FLOODED AGGLOMERATE: EFFECTIVENESS FACTOR, FILM RESISTANCE AND TAFEL SLOPE

1. Statement

A sphere of radius r, filled with ionomer and catalyst, consumes a dissolved reactant by a first-order electrode reaction. A catalyst-free ionomer film of thickness d covers it. The rate constant is k = k₀ exp(η/b). Define

φ = r √(k/D),  g(φ) = φ coth φ − 1,  β = D d / [D_f (r + d)].

Effectiveness factor of the sphere without film:

E = (3/φ²)(φ coth φ − 1) = 3g/φ²   (1)

Rate per unit volume of the sphere, with film:

v = c* / [ 1/(E k) + r² d / (3 D_f (r + d)) ] = (3 D c*/r²) · g/(1 + βg)   (2)

Local Tafel slope of one agglomerate:

S = dη/d ln v = 2b g (1 + βg) / (φ g′),  g′ = coth φ − φ/sinh²φ   (3)

Without film, S lies between b and 2b, tending to b for φ → 0 and to 2b for φ → ∞. With a film, S is close to 2b when φ ≫ 1 and βφ ≪ 1 hold together. If φ grows further at fixed β > 0, the rate levels off and S grows without bound.

In a layer of such agglomerates with slope 2b, limited also by ionic conduction, the slope against the current density I is

S_layer = 4b sin θ (cos θ + θ sin θ) / (θ + sin θ cos θ),  θ tan θ = I L/(4bκ),  0 < θ < π/2   (4)

It tends to 2b for I L ≪ 4bκ and to 4b for I L ≫ 4bκ.

2. Premises and conventions

a) The state is steady and isothermal, and every field in the agglomerate depends on the distance ρ from its centre alone.

b) c is the reactant concentration in the ionomer phase. The ionomer is the same in sphere and film, so c is continuous at ρ = r. At the outer film surface, ρ = r + d, c has the fixed value c*.

c) Inside the sphere the inward flux per total cross-section is D dc/dρ, with D the effective diffusivity. In the film it is D_f dc/dρ. Both diffusivities are constant.

d) The reaction consumes k c moles of reactant per unit time and unit volume of the sphere. The film contains no reaction.

e) η > 0 is the magnitude of the overpotential, uniform within one agglomerate. The reverse reaction is left out. The constant b is a voltage per factor e in k; a slope per decade is the slope per factor e times ln 10.

f) v refers to the volume of the sphere without its film. With n electrons per reactant molecule, the current per unit volume of the sphere is nFv, F being the Faraday constant.

Premises for the layer are added in section 7.

3. Proof of the effectiveness factor

Balancing diffusion and reaction in a thin spherical shell gives

(D/ρ²) d/dρ (ρ² dc/dρ) = k c.

Put c = w/ρ. Then ρ² dc/dρ = ρw′ − w, whose derivative is ρw″. The balance becomes D w″ = k w, with the general solution

w = A₁ sinh(φρ/r) + A₂ cosh(φρ/r).

At ρ → 0 the second term would make c = w/ρ infinite, so A₂ = 0. Let c_s be the concentration at ρ = r. Then

c(ρ) = c_s (r/ρ) sinh(φρ/r)/sinh φ.

Differentiation at the surface gives

dc/dρ at r = (c_s/r)(φ coth φ − 1) = c_s g/r.

In the steady state the total consumption equals the inflow through the surface. Per unit volume of the sphere this is

v = 4πr² · D c_s g/r ÷ (4πr³/3) = 3D c_s g/r².

The effectiveness factor E is the ratio of this rate to k c_s, the rate that would hold if c were c_s everywhere in the sphere. Since k = φ²D/r²,

E = (3D g/r²)/(φ²D/r²) = 3g/φ²,

which is (1). For small φ, φ coth φ = 1 + φ²/3 + …, so E → 1. For large φ, coth φ → 1 and E approaches 3/φ.

4. Proof of the series law

Without reaction in the film, the same molar flow N crosses every sphere between r and r + d:

N = 4πρ² D_f dc/dρ.

Division by 4πρ²D_f and integration from r to r + d give

c* − c_s = (N/4πD_f) [1/r − 1/(r + d)] = N d / [4πD_f r (r + d)].

The flow is consumed in the sphere, so N = (4πr³/3) v. Hence

c* − c_s = v r² d / [3D_f (r + d)].

Section 3 gives c_s = v/(E k). Adding the two relations eliminates c_s:

c* = v { 1/(E k) + r² d/[3D_f (r + d)] }.

This is the first form of (2). For the second form, insert E k = 3D g/r². The film term multiplied by E k is

{r² d/[3D_f (r + d)]} · 3D g/r² = βg.

Therefore v = E k c*/(1 + βg), which is the second form. Dividing v by E k also gives the surface concentration c_s = c*/(1 + βg).

5. Proof of the agglomerate slope

Because φ is proportional to √k, d ln φ = ½ d ln k = dη/(2b). From (2), with c*, D, D_f, r and d held fixed,

d ln v/dφ = g′/g − βg′/(1 + βg) = g′/[g(1 + βg)].

Multiplication by dφ/dη = φ/(2b) gives

d ln v/dη = φ g′/[2b g(1 + βg)].

Its reciprocal is (3).

Bounds without film. For β = 0, S = 2b g/(φg′). The upper bound follows from

φg′ − g = 1 − φ²/sinh²φ > 0,

since sinh φ > φ for φ > 0. Thus g/(φg′) < 1 and S < 2b.

For the lower bound, form

2g − φg′ = [½φ sinh 2φ + φ² + 1 − cosh 2φ]/sinh²φ.

With y = 2φ, the power series of the bracket is

Σ (m − 2) y^(2m) / [2 (2m)!],  m = 3, 4, 5, …

The terms with m = 0, 1 and 2 cancel, and all remaining terms are positive. Thus 2g > φg′ and S > b.

For φ → 0, g approaches φ²/3 and φg′ approaches 2φ²/3, so S → b. For φ → ∞, g/φ → 1 and g′ → 1, so S → 2b.

6. What the film does to the doubled slope

Equation (3) is the slope without film multiplied by 1 + βg. A film therefore raises the slope at every φ > 0.

For φ ≫ 1, replace coth φ by 1 and drop φ/sinh²φ. Then g = φ − 1, g′ = 1, and

S/(2b) − 1 = [β(φ − 1)² − 1]/φ.   (5)

The right side is small when φ ≫ 1 and βφ ≪ 1. Both conditions can be met if β ≪ 1. Within this large-φ form, S passes through 2b at

φ₂ = 1 + 1/√β.   (6)

Below φ₂ the slope is smaller than 2b, and above it the slope is larger.

At fixed β > 0 and φ → ∞, g → ∞ and (2) gives the film-limited rate

v → 3D_f (r + d) c*/(r² d).

This value does not contain η. Correspondingly, the factor 1 + βg in (3) makes S grow without bound.

7. Proof of the layer slope

Consider a layer of thickness L, with z = 0 at the membrane and z = L at the back face. The added premises are:

– The electron conductor is equipotential.
– The ionic conductivity κ is constant.
– c* is the same throughout the layer.
– No ionic current crosses the back face.
– φ ≫ 1 and βφ ≪ 1 hold throughout the layer.

Under the last premise g/(1 + βg) may be replaced by φ in (2). If the spheres without their films occupy the volume fraction ν, the reaction current per layer volume is

a(η) = 3νnF D c* φ/r² = A exp(η/2b),  A = 3νnF c* √(k₀D)/r.

For a cathodic reaction η equals the ionomer potential plus a constant. The ionic current density towards the back face is thus i = −κ dη/dz. The reaction removes ionic current, di/dz = −a, so

κ d²η/dz² = A exp(η/2b),  dη/dz = 0 at z = L.

Let η_L be the value at the back face and let x = (L − z)/L. The solution is

η = η_L − 4b ln cos(θx),  θ² = A L² exp(η_L/2b)/(4bκ).

To verify it, differentiate twice:

κ d²η/dz² = (κ/L²) · 4bθ²/cos²(θx) = A exp(η_L/2b)/cos²(θx).

The last expression equals A exp(η/2b), because exp(η/2b) = exp(η_L/2b)/cos²(θx). The gradient at x = 0 vanishes, as required. Given η_L and zero gradient at the back face, the differential equation has one solution, so this is it. Finiteness throughout the layer requires θ < π/2.

At the membrane, x = 1, the current density and overpotential are

I = (4bκ/L) θ tan θ,  η₀ = η_L − 4b ln cos θ.

The definition of θ gives η_L = 4b ln θ + constant. Hence η₀ = 4b ln(θ/cos θ) + constant, and

dη₀/dθ = 4b (1/θ + tan θ),
d ln I/dθ = 1/θ + 1/(sin θ cos θ).

Dividing the first line by the second and multiplying numerator and denominator by θ sin θ cos θ yields S_layer = dη₀/d ln I in the form (4).

The function θ tan θ rises from 0 to infinity on 0 < θ < π/2, so each I > 0 fixes one θ. For θ → 0 the ratio multiplying 4b in (4) tends to 1/2, and S_layer → 2b. For θ → π/2 it tends to 1, and S_layer → 4b. One doubling comes from diffusion inside the agglomerates and the other from ionic conduction across the layer.

The last premise can be stated at the two faces. Since φ is proportional to exp(η/2b), its value at the membrane is φ_L/cos²θ, where φ_L is its value at the back face. The premise therefore requires φ_L ≫ 1 and βφ_L/cos²θ ≪ 1.

8. Numerical illustration

Take a model Pt/C agglomerate filled with ionomer, of radius r = 100 nm, at the temperature T = 353.15 K. The reaction is O₂ + 4 H⁺ + 4 e⁻ → 2 H₂O, so n = 4, and the overpotential is η = 0.4 V.

The assumed model parameters are:

– film thickness d = 10 nm
– effective diffusivity D = 10⁻¹¹ m²/s
– film diffusivity D_f = 5 × 10⁻¹¹ m²/s
– rate constant at η = 0, k₀ = 0.05 s⁻¹
– transfer coefficient α = 1, defining b = RT/(αF) with the gas constant R
– outer concentration c* = 1 mol/m³

Kinetics. b = 30.4 mV, and k = k₀ exp(η/b) = 2.55 × 10⁴ s⁻¹.

Sphere. φ = 5.05, g = 4.05 and E = 0.476. The product E k is 1.22 × 10⁴ s⁻¹.

Film. β = 0.0182. The two terms in the denominator of (2) are 1/(E k) = 8.22 × 10⁻⁵ s for the sphere and 6.06 × 10⁻⁶ s for the film. The surface concentration is c_s = 0.931 c*.

Rate. Equation (2) gives v = 1.13 × 10⁴ mol/(m³ s), or nFv = 4370 A per cm³ of sphere.

Slope. Equation (3) gives S = 1.72 b, or 121 mV per decade. Without the film, at the same φ, it would be 1.61 b. The limits b, 2b and 4b correspond to 70.1, 140 and 280 mV per decade.

Thus the model agglomerate lies between the kinetic slope b and the doubled slope 2b at this overpotential. By (6) its slope reaches 2b at φ₂ = 8.42, which corresponds to η + 2b ln(φ₂/φ) = 0.431 V.

Without a film the slope levels off at 2b, whereas with a film it crosses 2b and continues to rise, at a lower overpotential for the thicker film. The curves show S/b from (3) against η for no film and for films of thickness 2 nm and 10 nm, with r = 100 nm, T = 353.15 K and the other model parameters held at the values above.

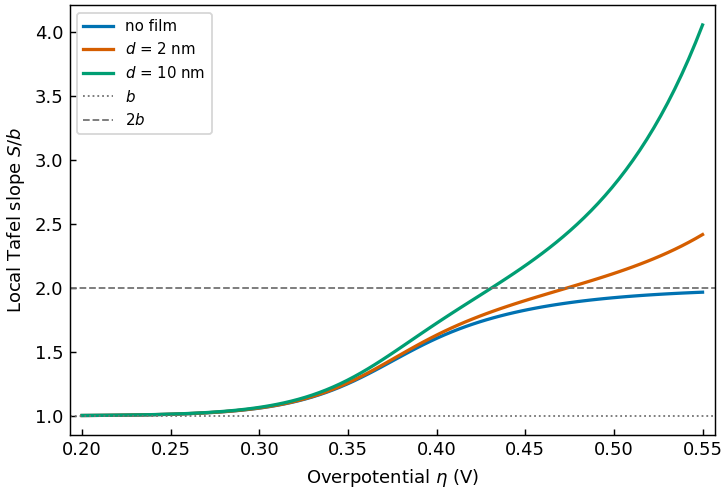

